**Margin comments: the three spreads of a Wannier set, read backwards**

**The problem.** A model silicon crystal (diamond lattice, cubic edge a) has four orthonormal sp³ hybrids per atom. Hybrids couple only in pairs along bonds, with energy −V, V > 0. The position operator is diagonal, with the atomic sites as its values. Two of the four bond orbitals have been mixed by an angle θ, the same at all k, with 0 < θ < π/4. On a 2×2×2 mesh the spreads, made up for this exercise and rounded, are

Ω_I = 3.86 ± 0.02 Å²
Ω_OD = 0.238 ± 0.004 Å²
Ω_D = 0.0133 ± 0.0005 Å²

The errors are independent standard deviations. Find a and θ from the first two; test the model with the third.

**"Spreads".** Let M_mn = ⟨u_mk|u_n,k+b⟩, φ_n = Im ln M_nn (principal branch) and r_n = −(1/N) Σ_kb w_b b φ_n, with Σ_b w_b b_α b_β = δ_αβ. For J bands,

Ω_I = (1/N) Σ_kb w_b (J − Σ_mn |M_mn|²)
Ω_OD = (1/N) Σ_kb w_b Σ_(m≠n) |M_mn|²
Ω_D = (1/N) Σ_kb w_b Σ_n (φ_n + b·r_n)²

**"Invariant".** Σ_mn |M_mn|² = tr MM† = tr P_k P_k+b, where P_k projects on the J states. Each bracket in Ω_I is therefore tr P_k Q_k+b, with Q = 1 − P. Unitary changes M → U(k)†M U(k+b) leave tr MM† unchanged.

**"Mesh".** The neighbours are b = (π/a)(σ₁, σ₂, σ₃), each σ = ±1, so w_b = a²/(8π²).

**"Bond orbitals".** With one atom at the origin, bond j runs to d_j: d₁ = (a/4)(1, 1, 1), d₂ = (a/4)(1, −1, −1), and cyclically for d₃, d₄. The lowest bands are the bonding states, with

M_jj = m_j = ½(1 + e^(−ib·d_j)), M_ij = 0 for i ≠ j.

Here 1 − |m_j|² = sin²(b·d_j/2). Two neighbours have b·d_j = ±3π/4 and six have ±π/4, so summing over b gives 4 − √2 per bond:

Ω_I = (4 − √2)a²/(2π²).

**"Mixed".** Take w₁ = cos θ b₁ + sin θ b₂ and w₂ = −sin θ b₁ + cos θ b₂, with b₁, b₂ the bond orbitals. Then M₁₂ = M₂₁ = ½ sin 2θ (m₂ − m₁). As |m₁ − m₂|² is 1 for four neighbours and 0 for the rest,

Ω_OD = a² sin²2θ/(4π²).

**"Diagonal".** Let C = cos 2θ, α = arctan[C/(√2 − C)], β = arctan[C/(√2 + C)]; then tan(α − β) = C². For w₁, φ = −σ₁π/8 if σ₂ = −σ₃. If σ₂ = σ₃ = σ, φ = −σα for σ₁ = σ and −σβ for σ₁ = −σ. The centre is (a/4π)(α − β + π/4, α + β, α + β), which leaves φ + b·r = ±(π/4 − arctan C²)/4 on every link. For w₂, C → −C gives the same magnitude; the unmixed bonds give zero. Hence

Ω_D = (a²/8π²)(π/4 − arctan cos²2θ)².

**Inversion.**

a = π√[2Ω_I/(4 − √2)] = 5.43 Å
S = sin²2θ = 2(4 − √2)Ω_OD/Ω_I = 0.319
θ = ½ arcsin √S = 0.300 rad

**Errors.** Write ε_I = δΩ_I/Ω_I and ε_O = δΩ_OD/Ω_OD. To first order,

δa/a = ½ε_I, δθ = ¼ tan 2θ (ε_O − ε_I).

Adding independent errors in quadrature gives standard deviations of 0.014 Å in a and 0.0030 rad in θ.

**The third value.** With f = π/4 − arctan(1 − S) and κ = 2S/{f[1 + (1 − S)²]},

δΩ_D/Ω_D = (1 − κ)ε_I + κε_O, κ = 2.32.

The prediction is Ω_D = 0.0131 ± 5.2 × 10⁻⁴ Å². It differs from the given value by less than the combined standard deviation, so the data are consistent with the model.

The Ω_D curve reaches its given value very close to the angle at which the Ω_OD curve reaches its own. Both model spreads are plotted against θ on a logarithmic scale, with a held at 5.43 Å; the horizontal lines mark the given values and the vertical line the inverted angle, θ = 0.300 rad.

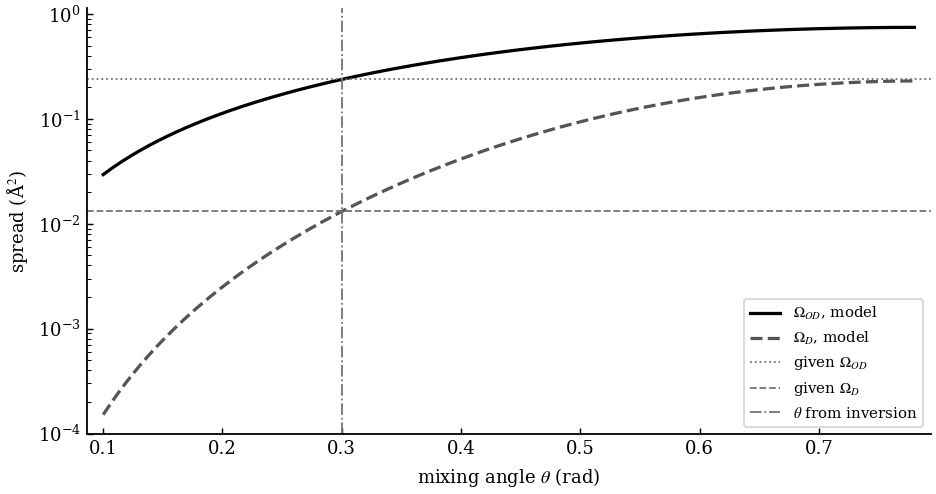

**What θ = 0 would do.** Ω_OD and Ω_D would vanish. Neither can be negative, and Ω_I is fixed, so the unmixed bond orbitals minimise the total Ω_I + Ω_OD + Ω_D.